# Rough interface: specularity and the crossover from AMM to DMM

## Conventions and result

- Medium 1 fills $z<h$, medium 2 fills $z>h$. The height $h(\mathbf x)$ is Gaussian with mean 0 and variance $\eta^2$. Its normalised correlation $\rho(r)$ falls from 1 at $r=0$ to 0 at large $r$.
- Scalar acoustic waves, time factor $e^{-i\omega t}$, one branch per side, $\omega=c_ik_i$. Density $\rho_i$, impedance $Z_i=\rho_ic_i$.
- Incidence from side 1 at angle $\theta_1$ to the normal. The in-plane wave vector $\mathbf K$ is kept by a flat interface, so $k_1\sin\theta_1=k_2\sin\theta_2$. Normal components: $k_{iz}=k_i\cos\theta_i$.
- AMM (acoustic mismatch model): power transmission of the flat interface, $\alpha_{\rm AMM}$. DMM (diffuse mismatch model): scattered energy forgets its side and direction of origin.
- A coherent fraction is the power left in the specular or refracted beam, divided by the power of that beam at a flat interface.

**Coherent fractions**

$$p_R=e^{-4\eta^2k_1^2\cos^2\theta_1},\qquad p_T=e^{-\eta^2(k_1\cos\theta_1-k_2\cos\theta_2)^2}.$$

**Interpolation**, if one value $p$ serves for all beams at a given frequency:

$$\alpha=p\,\alpha_{\rm AMM}+(1-p)\,\alpha_{\rm DMM},\qquad \alpha_{\rm DMM}=\frac{c_1^2}{c_1^2+c_2^2}.$$

**Crossover.** Write $p=e^{-(\omega\tau)^2}$. Then

$$k_BT_\times\sim\frac{\hbar}{3\tau},\qquad \tau_R=\frac{2\eta\cos\theta_1}{c_1},\qquad \tau_T=\eta\left|\frac{\cos\theta_1}{c_1}-\frac{\cos\theta_2}{c_2}\right|.$$

At normal incidence the reflected beam gives $k_BT_R\sim\hbar c_1/(6\eta)$. The transmitted beam gives $k_BT_T\sim\hbar/(3\eta|1/c_1-1/c_2|)$. Their ratio is $T_T/T_R=2c_2/|c_1-c_2|$.

## Route A: mean amplitude, equilibrium balance, spectral peak

**A1. Phases from matching.** Treat each patch as a plane at $z=h$. Let $W_i=Z_i/\cos\theta_i$. Pressure and normal velocity are continuous:

$$e^{ik_{1z}h}+r_he^{-ik_{1z}h}=t_he^{ik_{2z}h},$$
$$\frac{e^{ik_{1z}h}-r_he^{-ik_{1z}h}}{W_1}=\frac{t_he^{ik_{2z}h}}{W_2}.$$

Solution:

$$r_h=\frac{W_2-W_1}{W_2+W_1}\,e^{2ik_{1z}h},\qquad t_h=\frac{2W_2}{W_1+W_2}\,e^{i(k_{1z}-k_{2z})h}.$$

At $h=0$ the transmitted power is

$$\alpha_{\rm AMM}=\frac{W_1}{W_2}|t_0|^2=\frac{4W_1W_2}{(W_1+W_2)^2}.$$

Height enters both amplitudes as $e^{iqh}$, with $q_R=2k_{1z}$ and $q_T=k_{1z}-k_{2z}$.

**A2. Gaussian average.** The coherent beam is the mean field:

$$\langle e^{iqh}\rangle=\int_{-\infty}^{\infty}\frac{e^{-h^2/2\eta^2}}{\sqrt{2\pi}\,\eta}\,e^{iqh}\,dh=e^{-q^2\eta^2/2}.$$

Power is the squared modulus, so $p=e^{-q^2\eta^2}$. Inserting $q_R$ and $q_T$ gives $p_R$ and $p_T$.

**A3. Where the rest goes.** Count channels, each normalised to unit flux and labelled by side and $\mathbf K$. For interface area $\mathcal A$,

$$N_i=\frac{\mathcal A}{4\pi^2}\,\pi k_i^2=\frac{\mathcal A\,\omega^2}{4\pi c_i^2}.$$

Let $C_{ij}$ be the coherent probability from channel $i$ to channel $j$. At fixed $\mathbf K$ its entries are

- $1\to1$: $p_{R1}(1-\alpha_{\rm AMM})$
- $2\to2$: $p_{R2}(1-\alpha_{\rm AMM})$
- $1\to2$ and $2\to1$: $p_T\,\alpha_{\rm AMM}$.

Here $p_{Ri}=e^{-4\eta^2k_{iz}^2}$. The matrix $C$ is symmetric. The diffuse share of channel $i$ is $d_i=1-\sum_jC_{ij}$.

Premise: diffuse energy has lost its memory, so it leaves in $j$ with a probability $w_j$ that does not depend on $i$. Then $P_{ij}=C_{ij}+d_iw_j$.

In equilibrium all incoming channels of one frequency carry equal power, and so do all outgoing ones. Hence $\sum_iP_{ij}=1$, and

$$w_j=\frac{1-\sum_iC_{ij}}{\sum_id_i}=\frac{d_j}{\sum_id_i}.$$

With $D_s$ the sum of $d$ over side $s$, a channel on side 1 has total transmission

$$\alpha=p_T\,\alpha_{\rm AMM}+d_1\,\frac{D_2}{D_1+D_2}.$$

If every coherent fraction equals $p<1$, then $d=1-p$ in every channel and $D_2/(D_1+D_2)=N_2/(N_1+N_2)=\alpha_{\rm DMM}$. This is the interpolation. At $p=1$ there is no diffuse term.

**A4. Crossover at the spectral peak.** With linear dispersion the incident thermal energy flux per frequency goes as $x^3/(e^x-1)$, where $x=\hbar\omega/k_BT$. Its peak obeys $x=3(1-e^{-x})$:

$$x_p=3+W_0(-3e^{-3}),$$

with $W_0$ the principal Lambert function. The value is 2.82. Define the crossover by $p=1/e$ at the peak, that is $\omega\tau=1$. Then $k_BT_\times=\hbar/(x_p\tau)$, and $x_p$ rounds to 3.

## Route B: power correlation, least-biased scattering, thermal average

**B1. Phases from translation.** Shift a flat interface by $h$ and use $z'=z-h$. The incoming wave is $e^{ik_{\rm in}z}=e^{ik_{\rm in}h}e^{ik_{\rm in}z'}$. The outgoing wave is $e^{ik_{\rm out}z'}=e^{-ik_{\rm out}h}e^{ik_{\rm out}z}$. The shift therefore multiplies the flat amplitude by $e^{iqh}$ with $q=k_{\rm in}-k_{\rm out}$.

- Reflection: $k_{\rm out}=-k_{1z}$, so $q=2k_{1z}$.
- Transmission: $k_{\rm out}=k_{2z}$, so $q=k_{1z}-k_{2z}$.

**B2. Power from two points.** No mean field is formed. The share of a beam's power whose in-plane wave vector changes by $\mathbf Q$ is

$$S(\mathbf Q)=\frac1{\mathcal A}\int C(r)\,e^{-i\mathbf Q\cdot\mathbf r}\,d^2r,\qquad C(r)=\left\langle e^{iq[h(\mathbf x+\mathbf r)-h(\mathbf x)]}\right\rangle.$$

The height difference is Gaussian with variance $2\eta^2[1-\rho(r)]$. Hence

$$C(r)=e^{-q^2\eta^2[1-\rho(r)]}=e^{-q^2\eta^2}+e^{-q^2\eta^2}\left[e^{q^2\eta^2\rho(r)}-1\right].$$

- The first term is constant. It puts the share $e^{-q^2\eta^2}$ into $\mathbf Q=0$.
- The second term has finite range. Its part at $\mathbf Q=0$ vanishes as $1/\mathcal A$.
- Summed over $\mathbf Q$, the second term gives its value at $r=0$, which is $1-e^{-q^2\eta^2}$. Power is conserved.

So $p=e^{-q^2\eta^2}$. The two values of $q$ give

$$p_R=e^{-4\eta^2k_{1z}^2},\qquad p_T=e^{-\eta^2(k_{1z}-k_{2z})^2}.$$

**B3. Least-biased diffuse matrix.** Use the flux-normalised channels again, with $N_i\propto1/c_i^2$. Let $X_{ij}\ge0$ be the diffuse probability from $i$ to $j$. Energy conservation fixes its row sums to $d_i$. Equilibrium fixes its column sums to $d_j$. Among all such matrices take the one with the largest entropy $-\sum X_{ij}\ln X_{ij}$. With multipliers $\lambda_i$ and $\mu_j$,

$$\ln X_{ij}=-1-\lambda_i-\mu_j\quad\Rightarrow\quad X_{ij}=a_ib_j.$$

The sums then give

$$X_{ij}=\frac{d_id_j}{\sum_kd_k}.$$

The entropy is strictly concave and the constraints are linear, so this is the single maximum. Summing $X_{ij}$ over the channels of side 2 gives the diffuse transmission $d_1D_2/(D_1+D_2)$.

For one common $p<1$, $X_{ij}=(1-p)/(N_1+N_2)$. Its sum over side 2 is $(1-p)\,\alpha_{\rm DMM}$. Adding the coherent part $p\,\alpha_{\rm AMM}$ gives the interpolation.

**B4. Crossover of the thermal average.** Average $p$ over the whole incident energy flux at fixed angle, with $a=k_BT\tau/\hbar$:

$$\bar p(a)=\frac{15}{\pi^4}\int_0^\infty\frac{x^3}{e^x-1}\,e^{-a^2x^2}\,dx.$$

The integrand falls with $a$ at each $x>0$, so $\bar p$ decreases from 1 to 0 and meets $1/e$ once. The integral gives

- $\bar p(1/4)=$ 0.466
- $\bar p(1/3)=$ 0.326

while $1/e=$ 0.368. The crossing lies between $k_BT=\hbar/(4\tau)$ and $k_BT=\hbar/(3\tau)$. This confirms the order $\hbar/(3\tau)$, and for normal reflection $\hbar c_1/(6\eta)$.

## What each route assumes

**Both routes**

- Gaussian heights, small slopes, and a lateral scale long enough for each patch to act as a plane. Each patch scatters once, and $q$ keeps its specular value.
- Scalar waves with linear dispersion, no mode conversion and no inelastic scattering.
- Loss of coherence does not by itself say where the energy goes. The diffuse redistribution over both sides is an added premise.
- A single $p$ is a further premise: for propagating waves $|q_R|=|q_T|$ holds only if $k_{2z}=3k_{1z}$.

**Route A alone**

- The coherent power is that of the ensemble-mean field.
- Diffuse energy leaves with a distribution independent of its incoming channel.
- The spectral peak stands for the thermal spectrum.

**Route B alone**

- The interface is much larger than the correlation area, so that $\mathbf Q=0$ isolates the coherent share.
- The diffuse matrix has maximal entropy under its sum rules. Loss of memory then follows.
- The crossover is defined by the flux-averaged $p$, without choosing a dominant frequency.

## Etched Si under Al

Take $\eta=$ 2 nm, with Si as side 1 and Al as side 2. The compiled values of $C_{11}$ are 165.64 GPa for Si (Oses 2018) and 106.75 GPa for Al (Blaschke). The model assumes densities of 2300 and 2700 kg/m³, and uses the longitudinal speed $c_i=\sqrt{C_{11,i}/\rho_i}$ for every direction. This gives $c_1=$ 8490 m/s and $c_2=$ 6290 m/s.

Crossover temperatures of the model at normal incidence:

- reflection from the Si side: $T_R=$ 5.40 K
- transmission: $T_T=$ 30.9 K.

**Averaged transmission.** Let $\mu=\cos\theta_1$, $\kappa=(c_2/c_1)^2$ and $y=\omega\eta/c_2$. Here $\kappa<1$ and $\cos\theta_2=\sqrt{1-\kappa+\kappa\mu^2}$. Average over the channels of side 1 with weight $2\mu\,d\mu$:

$$\langle\alpha\rangle=\int_0^1p_T\,\alpha_{\rm AMM}\,2\mu\,d\mu+\frac{\delta_1\delta_2}{\kappa\delta_1+\delta_2},$$

where $\delta_i=D_i/N_i$:

$$\delta_1=\int_0^1\left[1-p_T\alpha_{\rm AMM}-p_{R1}(1-\alpha_{\rm AMM})\right]2\mu\,d\mu,$$

$$\delta_2=\kappa\int_0^1\left[1-p_T\alpha_{\rm AMM}-p_{R2}(1-\alpha_{\rm AMM})\right]2\mu\,d\mu+1-\kappa-\frac{1-e^{-4y^2(1-\kappa)}}{4y^2}.$$

The terms after the integral in $\delta_2$ belong to the totally reflected channels of side 2.

Evaluate at the representative frequency $\omega=3k_BT/\hbar$. At normal incidence $p_R=e^{-(T/T_R)^2}$ and $p_T=e^{-(T/T_T)^2}$.

| $T$ (K) | $p_R$, normal | $p_T$, normal | $\langle\alpha\rangle$ |
|---|---|---|---|
| 2 | 0.872 | 0.996 | 0.928 |
| 5.40 | 0.368 | 0.970 | 0.929 |
| 30.9 | 6.16 × 10⁻¹⁵ | 0.368 | 0.721 |
| 80 | 5.51 × 10⁻⁹⁶ | 0.00123 | 0.644 |

The limits are $\langle\alpha_{\rm AMM}\rangle=$ 0.928 and $\alpha_{\rm DMM}=$ 0.646.

- At $T_R$ the averaged transmission differs from its AMM value by less than a tenth of the gap between the limits.
- At $T_T$ it has passed the midpoint towards the DMM value.

In this model $\hbar c_1/(6\eta)$ marks the loss of specular reflection. The crossover of the transmission follows $\tau_T$ and lies at the higher temperature.

Coherent fractions at normal incidence are compared with the averaged transmission $\langle\alpha\rangle$ as functions of temperature, for the Si/Al interface with $\eta=$ 2 nm and $\omega=3k_BT/\hbar$. At $T_R$ the specular fraction $p_R$ has fallen to $1/e$, while $\langle\alpha\rangle$ is still close to its AMM value. The descent of $\langle\alpha\rangle$ to the DMM value accompanies the fall of $p_T$ around $T_T$.

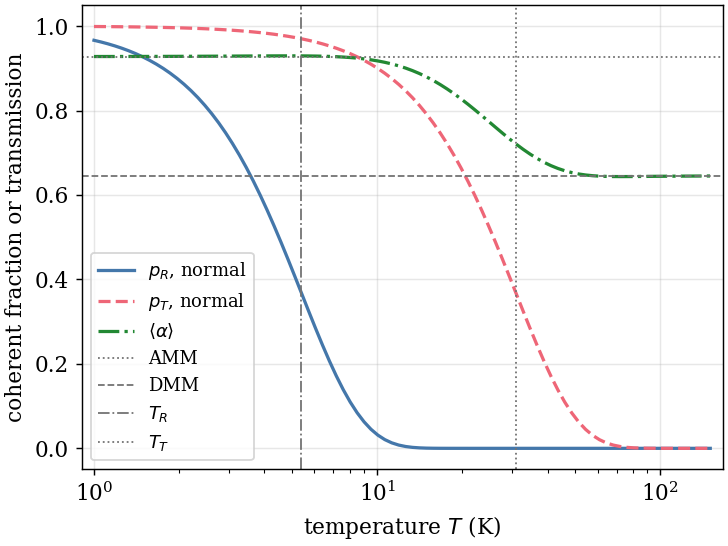

